# Time-constant error of a uniform RC ladder

**Result.** A slab has total thermal resistance $R$ and total heat capacity $C$. It is heated at its upper face and held at fixed temperature at its lower face. Its ladder of $N$ equal cells has the time constants

$$\tau_n^{(N)}=\frac{RC}{4N^2\sin^2\!\big((2n-1)\pi/(4N)\big)},\qquad n=1,\dots,N .$$

The slowest one is longer than that of the continuous slab by the relative amount $\pi^2/(48N^2)$, to leading order in $1/N$.

## 1. Premises and conventions

- Heat flows in one dimension, along the depth $z$, from the heated face $z=0$ to the sink face $z=L$. The cross-section is $A$.
- The conductivity $k$ and the heat capacity per volume $c$ are constant. Hence $R=L/(kA)$, $C=cAL$ and $RC=cL^2/k$.
- $\theta$ is the temperature above the sink, so $\theta=0$ at $z=L$.
- A constant power $P$ enters at $z=0$ from $t=0$ on. Before that, $\theta=0$ everywhere.
- Each cell is a resistance $R/N$ with half of the cell's capacitance, $C/(2N)$, at each end. Nodes are numbered $j=0,\dots,N$ from the heated face.

Adjacent halves add up. Interior nodes therefore carry $C/N$ and the heated node carries $C/(2N)$. The half capacitance at node $N$ sits at fixed temperature and drops out of the dynamics.

## 2. Continuous slab

With $\xi=z/L$, the heat equation $c\,\partial_t\theta=k\,\partial_z^2\theta$ and the boundary conditions become

$$RC\,\partial_t\theta=\partial_\xi^2\theta,\qquad -\partial_\xi\theta(0,t)=PR,\qquad \theta(1,t)=0 .$$

The steady solution is $s(\xi)=PR(1-\xi)$. The remainder $u=\theta-s$ obeys the same equation with $\partial_\xi u(0,t)=0$ and $u(1,t)=0$.

Insert $u=\varphi(\xi)e^{-t/\tau}$:

$$\varphi''=-\frac{RC}{\tau}\varphi,\qquad \varphi'(0)=0,\qquad \varphi(1)=0 .$$

Multiply by $\varphi$ and integrate by parts. The boundary terms vanish, so $\int_0^1\varphi'^2d\xi=(RC/\tau)\int_0^1\varphi^2d\xi$. A constant $\varphi$ is excluded by $\varphi(1)=0$, hence $\tau>0$.

Set $q^2=RC/\tau$. The condition at $\xi=0$ selects $\varphi=\cos q\xi$, and the condition at $\xi=1$ requires $\cos q=0$. Thus $q_n=(2n-1)\pi/2$ and

$$\tau_n^{(\infty)}=\frac{RC}{q_n^2}=\frac{4RC}{(2n-1)^2\pi^2},\qquad n=1,2,\dots$$

## 3. Ladder

Energy balance at the nodes, with $\theta_N=0$:

$$\frac{C}{2N}\dot\theta_0=P+\frac NR(\theta_1-\theta_0),$$

$$\frac CN\dot\theta_j=\frac NR(\theta_{j-1}-2\theta_j+\theta_{j+1}),\qquad 1\le j\le N-1 .$$

In the steady state $P$ flows through every resistance, so $s_j=PR(1-j/N)$. These are the values of $s(\xi)$ at the nodes. For $u_j=\theta_j-s_j$,

$$\frac{RC}{N^2}\dot u_0=2(u_1-u_0),\qquad \frac{RC}{N^2}\dot u_j=u_{j-1}-2u_j+u_{j+1},\qquad u_N=0 .$$

Try $u_j=\cos(j\kappa)\,e^{-t/\tau}$. At interior nodes the addition theorem gives

$$\cos((j-1)\kappa)-2\cos(j\kappa)+\cos((j+1)\kappa)=-4\sin^2(\kappa/2)\cos(j\kappa).$$

At the heated node the right-hand side is $2(\cos\kappa-1)=-4\sin^2(\kappa/2)$. The half capacitance thus gives the same rate there as at the interior nodes:

$$\frac1\tau=\frac{4N^2}{RC}\sin^2\frac\kappa2 .$$

The sink condition $\cos(N\kappa)=0$ gives $\kappa_n=(2n-1)\pi/(2N)$. For $n=1,\dots,N$ these values lie between $0$ and $\pi$, where $\sin^2(\kappa/2)$ increases strictly. They yield $N$ distinct rates for $N$ unknown temperatures, so the set of modes is complete. Inserting $\kappa_n$ gives the stated $\tau_n^{(N)}$.

## 4. Relative error

Let $x_n=(2n-1)\pi/(4N)$. Then $\tau_n^{(\infty)}=RC/(4N^2x_n^2)$, and

$$\delta_n\equiv\frac{\tau_n^{(N)}}{\tau_n^{(\infty)}}-1=\left(\frac{x_n}{\sin x_n}\right)^2-1 .$$

**Sign.** Since $0<\sin x<x$ for $0<x<\pi/2$, every $\delta_n$ is positive: each ladder time constant is too long.

**Growth with $n$.** The derivative of $x/\sin x$ is $(\sin x-x\cos x)/\sin^2x$. It is positive on this interval because $\tan x>x$. Hence $\delta_n$ increases with $n$.

**Expansion.** From $\sin x=x-x^3/6+x^5/120-\dots$,

$$\frac{\sin^2x}{x^2}=1-\frac{x^2}{3}+\frac{2x^4}{45}+O(x^6).$$

The reciprocal has the $x^4$ coefficient $1/9-2/45=1/15$:

$$\left(\frac{x}{\sin x}\right)^2=1+\frac{x^2}{3}+\frac{x^4}{15}+O(x^6).$$

For the slowest mode $x_1=\pi/(4N)$, so

$$\boxed{\;\delta_1=\frac{\pi^2}{48N^2}+\frac{\pi^4}{3840N^4}+O(N^{-6})\;}$$

For fixed $n$ the leading term is $(2n-1)^2\pi^2/(48N^2)$. The fastest ladder mode behaves differently: $x_N=\pi/2-\pi/(4N)$ tends to $\pi/2$, so $\delta_N\to\pi^2/4-1$. Refining the ladder does not remove the error of its last mode.

The error of the slowest mode falls as cells are added, whereas that of the fastest mode rises towards its limit of 147 %. The figure shows both errors against $N$, together with the leading term for the slowest mode, which $\delta_1$ approaches as $N$ grows. A ladder with $N=1$ has a single mode, shown as $\delta_1$, so the points for the fastest mode begin at $N=2$.

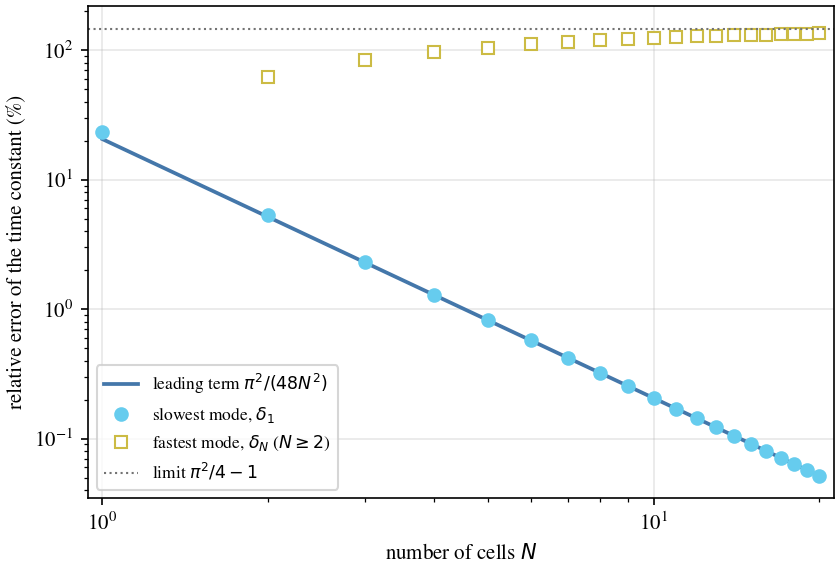

## 5. Consequence for the thermal impedance

Collect the node equations as $M\dot\theta=-K\theta+Pe_0$. Here $M$ is the diagonal matrix of capacitances, $K$ is the symmetric conductance matrix and $e_0$ is the unit vector of the heated node. The modes $v_n$ with components $\cos(j\kappa_n)$ satisfy $Kv_n=Mv_n/\tau_n^{(N)}$. Symmetry of $K$ and $M$ and distinct rates imply $v_m^TMv_n=0$ for $m\ne n$.

**Norm.** Use $\cos^2(j\kappa_n)=\tfrac12+\tfrac12\cos(2j\kappa_n)$. Since $2N\kappa_n=(2n-1)\pi$, the terms $\cos(2j\kappa_n)$ at $j$ and $N-j$ have opposite signs. Their sum over $j=1,\dots,N-1$ is zero, and

$$v_n^TMv_n=\frac{C}{2N}+\frac CN\,\frac{N-1}{2}=\frac C2 .$$

**Projection of the steady state.** From $Ks=Pe_0$,

$$v_n^TMs=\tau_n^{(N)}v_n^TKs=P\,\tau_n^{(N)} .$$

The initial condition $u(0)=-s$ then fixes the heating curve of the upper face:

$$Z_N(t)=\frac{\theta_0(t)}P=\sum_{n=1}^{N}\frac{2\tau_n^{(N)}}{C}\left(1-e^{-t/\tau_n^{(N)}}\right).$$

For the continuous slab the corresponding integrals are

$$C\int_0^1\cos^2(q_n\xi)\,d\xi=\frac C2,\qquad CPR\int_0^1(1-\xi)\cos(q_n\xi)\,d\xi=\frac{CPR}{q_n^2}=P\tau_n^{(\infty)} .$$

Each amplitude is therefore $2\tau_n^{(\infty)}/C$. Two consequences follow:

- The resistance amplitude of mode $n$ has the same relative error $\delta_n$ as its time constant.
- At $t\to\infty$ the ladder gives $Z_N=s_0/P=R$. The amplitudes of its $N$ modes add up to the full resistance of the slab.

## 6. Illustration: alumina substrate with 4 cells

The model substrate has thickness 1 mm and area 100 mm². Its conductivity, 25 W/(m K), and its heat capacity per volume, 3 J/(cm³ K), are assumed parameters. They give

- $R=L/(kA)$ = 0.400 K/W,
- $C=cAL$ = 0.300 J/K,
- $RC$ = 120 ms.

With $N=4$ the formulas of sections 2 to 4 yield:

| $n$ | $\tau_n^{(4)}$ (ms) | $\tau_n^{(\infty)}$ (ms) | $\delta_n$ (%) |
|---|---|---|---|
| 1 | 49.26 | 48.63 | 1.30 |
| 2 | 6.075 | 5.404 | 12.4 |
| 3 | 2.712 | 1.945 | 39.4 |
| 4 | 1.949 | 0.9925 | 96.4 |

For the slowest mode the leading term $\pi^2/(48N^2)$ gives 1.285 %, and the two terms of the boxed expansion give 1.295 %. The full expression gives 1.295 %. The percentages depend on $N$ and $n$ alone, since $RC$ cancels in $\delta_n$; the times in milliseconds belong to the model with its assumed parameters.